Virial theorem and pressure of jellium: from two energies to the equilibrium density

On the conventions. Energies are in hartree and lengths in bohr. N electrons with 1/r repulsion occupy a periodic cell in D = 2 or 3 dimensions at zero temperature. A uniform neutralizing background is compressed together with the cell. The kinetic and Coulomb energies per electron, background included, are t and u, and ε = t + u. A ball of radius rs holds one electron on average, so the density is n ∝ rs^(−D). A prime means d/drs. We take the ground state to be a nondegenerate, unpolarized fluid and assume that the limit N → ∞ commutes with this derivative.

On the problem. Three-dimensional jellium at rs = r₁ = 3.93 stands in for sodium. The following results of a ground-state calculation are made up for the exercise:

t = 0.0867 hartree, u = −0.1639 hartree.

Their errors are independent, each with standard deviation σ = 0.0003 hartree. Assume the correlation energy has the form εc = −a/(rs + b). Find the pressure, the parameters a and b, and the radius r₀ at which the pressure vanishes, all with errors. The answers belong to this model of jellium.

On the scaling step. Write each position as rs times a reduced position. At fixed N the reduced cell is independent of rs, and H/N = T/rs² + V/rs with fixed operators T and V. By the Hellmann–Feynman theorem the change of the ground state does not contribute to ε′, so −rs ε′ = 2t + u. The pressure is P = n² dε/dn, and n d/dn = −(rs/D) d/drs. Hence

2t + u = −rs ε′ = D P/n. (1)

Combining this with ε = t + u gives

t = −(rs ε)′, u = (rs² ε)′/rs. (2)

Two energies at one density thus fix both the value and the slope of ε.

On the pressure. From here on D = 3 and n = 3/(4π rs³). Equation (1) needs no correlation model: P = n(2t + u)/3, with error √5 nσ/3. The data give P = 0.366 ± 0.026 GPa. The pressure is positive, so expansion lowers the energy.

On the Hartree–Fock coefficients. The plane-wave determinant with Fermi wave number kF = (9π/4)^(1/3)/rs has kinetic energy 3kF²/10 and exchange energy −3kF/(4π) per electron. Correlation is defined as the remainder:

ε = A/rs² − B/rs + εc, (3)

with A = 1.105 and B = 0.458. Without εc the pressure at r₁ would be 1.02 GPa, and it would vanish at rs = 2·A/B = 4.82.

On the inversion. Define c = −εc and g = rs εc′, both at r₁. Equations (1) and (3) give

c = A/r₁² − B/r₁ − (t + u) = 0.0322 hartree,
g = 2·A/r₁² − B/r₁ − (2t + u) = 0.0170 hartree.

The model requires c = a/(r₁ + b) and g = a r₁/(r₁ + b)². Their ratio is c/g = (r₁ + b)/r₁, so

a = r₁c²/g = 0.239 hartree, b = r₁(c/g − 1) = 3.50. (4)

Both are positive when 0 < g < c. The difference c − g = t − A/r₁² = 0.0152 hartree is the kinetic part of the correlation energy. For g > 0, a positive b therefore means that t exceeds its free-electron value.

On the zero of the pressure. The condition P = 0 reads

rs³ε′ = −2·A + B rs + a rs³/(rs + b)² = 0. (5)

For positive a and b this expression rises strictly from −2·A at rs = 0 and is positive at 2·A/B. There is therefore one root, and it lies below the Hartree–Fock radius. Solving gives r₀ = 4.178. There (1) reduces to u = −2t, so t = −ε = 0.0775 hartree.

On the errors of the parameters. Work to first order in the data errors δt and δu. Since δc = −δt − δu and δg = −2δt − δu, differentiating (4) yields

δa = 2a(1/g − 1/c) δt + a(1/g − 2/c) δu,
δb = (r₁/g)[(2c/g − 1) δt + (c/g − 1) δu].

Each variance is σ² times the sum of the squared coefficients, and the covariance is σ² times the sum of the products of corresponding coefficients. The standard deviations are 0.004 hartree for a and 0.20 for b, with correlation coefficient 0.93.

On the error of the radius. Varying ε′(r₀) = 0 gives

δr₀ = −[δa − 2a δb/(r₀ + b)] / [(r₀ + b)² ε″(r₀)],

where ε″(r₀) = 6·A/r₀⁴ − 2·B/r₀³ − 2·a/(r₀ + b)³. Inserting δa and δb, with δt and δu in hartree,

δr₀ = 55.8 δt + 28.4 δu.

The coefficients stand nearly as 2 to 1, so r₀ responds mainly to the virial combination 2t + u. The result is r₀ = 4.178 ± 0.019. Treating a and b as independent would give the larger error 0.028, because their positively correlated errors enter δr₀ with opposite signs.

On what the data leave open. Every εc with the same value and slope at r₁ reproduces both data, so the error of r₀ is conditional on the assumed form. Take instead εc = −c + g ln(rs/r₁). The condition of zero pressure becomes g rs² + B rs − 2·A = 0, with positive root

rs = [√(B² + 8Ag) − B]/(2·g) = 4.176.

The two forms give radii that differ by less than the error carried through from the data.

How much does the zero of the pressure depend on correlation, and how much on the form assumed for it? The plot shows P = −n rs ε′/3 against rs without εc and with each of the two forms, both fixed by the same t and u at r₁ = 3.93. Correlation lowers the pressure and moves its zero from 4.82 to 4.178, while the curves of the two forms pass through the same point at r₁ and nearly coincide over the range shown.

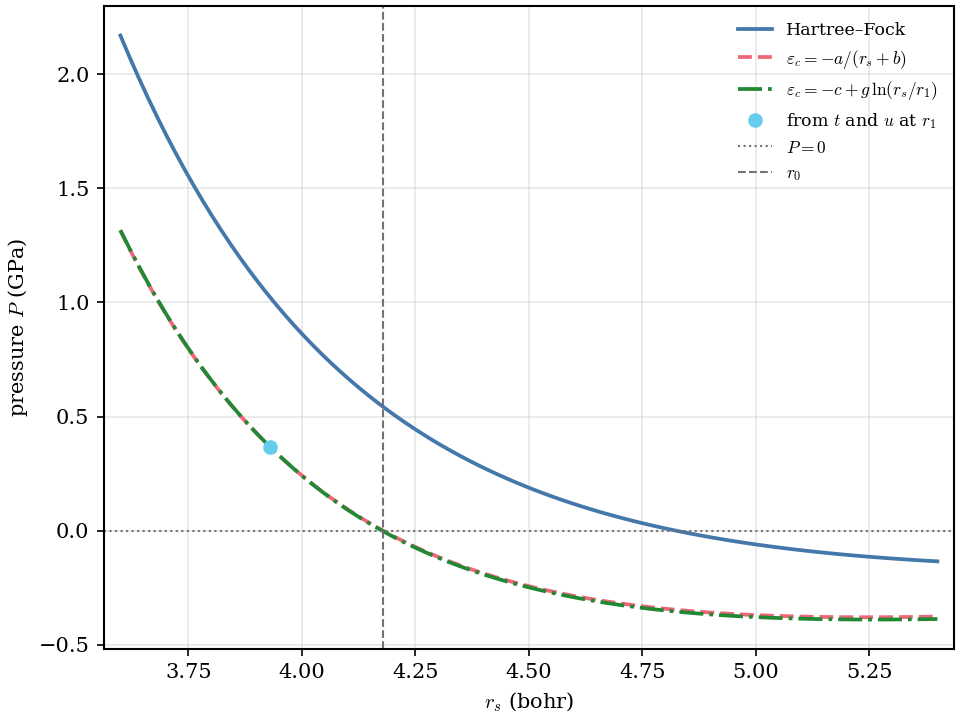

